Two short laser pulses a delay $\tau$ apart strike a quantum well, and its excitons emit a four-wave-mixing signal. If all excitons share one energy, the signal rises as $e^{4\tau/T_2}$ for $\tau<0$ and decays as $e^{-2\tau/T_2}$ for $\tau>0$, where $T_2$ is their coherence time. The curves come from a low-density model in which exciton energies have a Gaussian spread with standard deviation $\hbar s$, and each energy class feels only its own local field.

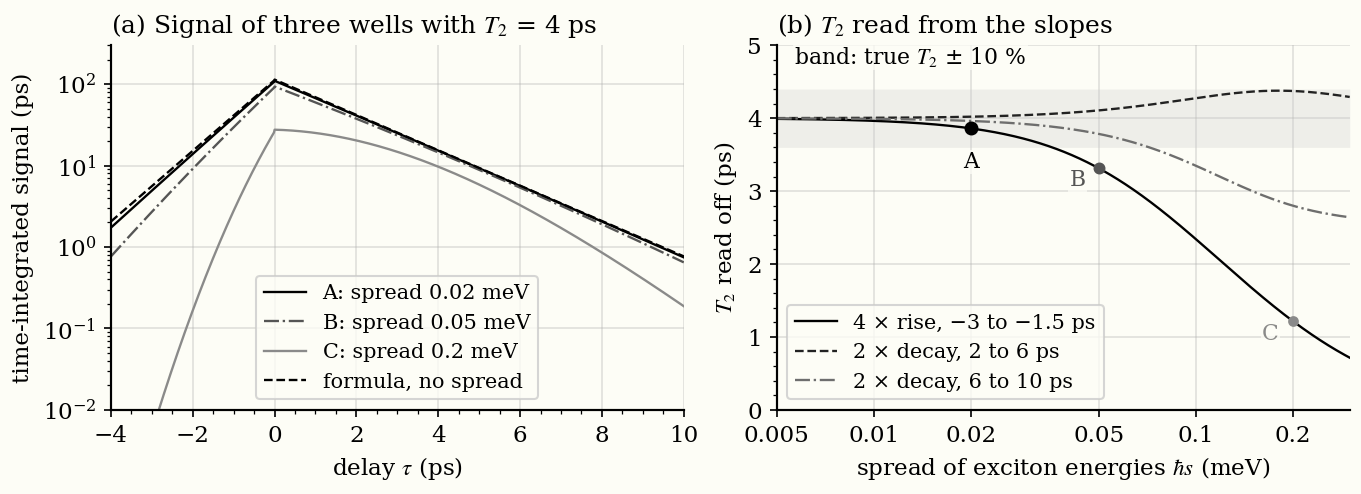

**Exercise**

1. Over what range of drawn spreads does four times the rise time give $T_2$ within 10 %? Convert the upper limit to a full width at half maximum, $2.355\,\hbar s$, and compare it with the homogeneous width $2\hbar/T_2$ ($\hbar = 0.658$ meV ps).
2. Does well C decay as a single exponential? Use its signal at 2, 6 and 10 ps, then judge what the dashed curve in (b) tells you at C's spread.

**Solution**

1. Follow the solid curve in (b) to the lower edge of the band. It leaves between A and B, at about 0.035 meV, so the rule holds from the left edge of the plot, 0.005 meV, up to there. The limiting full width is $2.355\times0.035\approx0.08$ meV. The homogeneous width is $2\times0.658/4\approx0.33$ meV. A spread only a quarter as wide as the homogeneous line already uses up the 10 %. The reason is that excitons of different energy drift out of phase, and a longer negative delay gives them more time to do so. This steepens the rise.

2. In (a), curve C reads about 20, 3.3 and 0.19 ps. The signal falls by a factor of 6 over the first 4 ps and by 17 over the next 4 ps. A single exponential would give equal factors, so C has none. The early window gives
$$T_2\approx\frac{2\times4\ \text{ps}}{\ln(20/3.3)}\approx4.4\ \text{ps},$$
close to the true value only because a bending curve happens to have about the right mean slope there. Trust a decay time only when both windows agree.